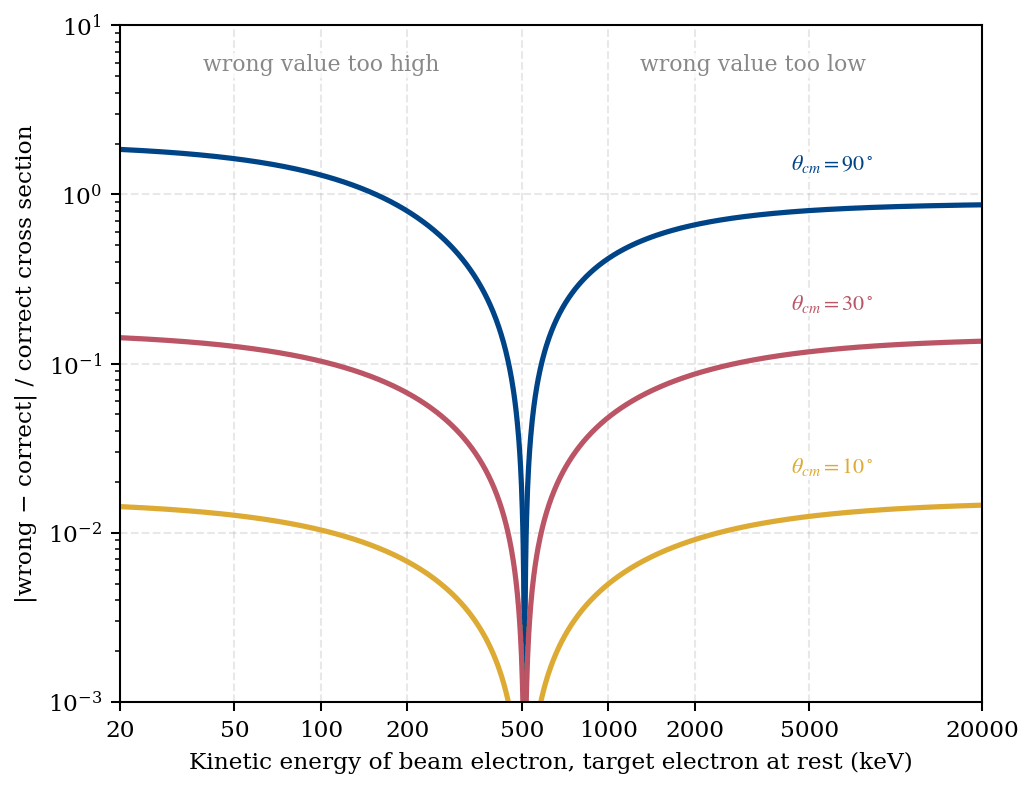

Two electrons collide, and two identical electrons come out. Quantum theory therefore adds two amplitudes, direct and exchange, with a relative minus sign. The curves show the error made by a deliberately wrong plus sign, calculated to lowest order for unpolarized electrons at three centre-of-mass scattering angles $\theta_{cm}$.

**Your task.** A gamma detector beside a positron source records photons from electron–positron pairs annihilating at rest, two photons per pair. Using only the position of the dip, decide which energy from that experiment it matches:

- **A.** half the energy of one photon
- **B.** the energy of one photon
- **C.** the energy of both photons together

**Line of reasoning**

1. *Locate the dip.* Read the two energies at which the yellow curve leaves the bottom of the frame. The axis is logarithmic, so the point midway between them is the square root of their product. The blue and red spikes point to the same place.

2. *Put the candidates on the axis.* The pair at rest has energy $2mc^2$, where $m$ is the electron mass. The photons fly apart with equal and opposite momenta, so each carries $mc^2 = 511$ keV. A and C lie a factor of two below and above this, far outside the yellow gap. The answer is **B**.

3. *Ask why the match is exact.* The wrong sign alters only the interference between the two amplitudes. With $T$ the beam's kinetic energy and $\tau = T/mc^2$, the interference term in the correct cross section, per unit of centre-of-mass solid angle, is proportional to

$$\frac{1}{(2+\tau)\sin^2\theta_{cm}}\left(1-\frac{1}{\tau^2}\right).$$

The large bracket vanishes at $\tau = 1$, whatever the angle. That is why three curves of such different heights share one dip.

4. *Check the two sides.* For $\tau<1$ the term is negative: interference lowers the true rate, and reversing its sign gives too much scattering. For $\tau>1$ it raises the true rate, and the reversed sign gives too little. The grey words above the curves agree.

**What has been connected**

One number comes from the energy of light, with the electrons destroyed. The other comes from counting electrons that survive a collision: it is the beam energy at which the rate equals the sum of the direct and exchange contributions, each squared separately. Both are the electron's rest energy. The scattering result is a consistency test rather than an independent weighing, because the calculated contributions already contain $m$.

At the dip, the interference has vanished only in the average over spins. Electrons with chosen spins can still reveal the sign there.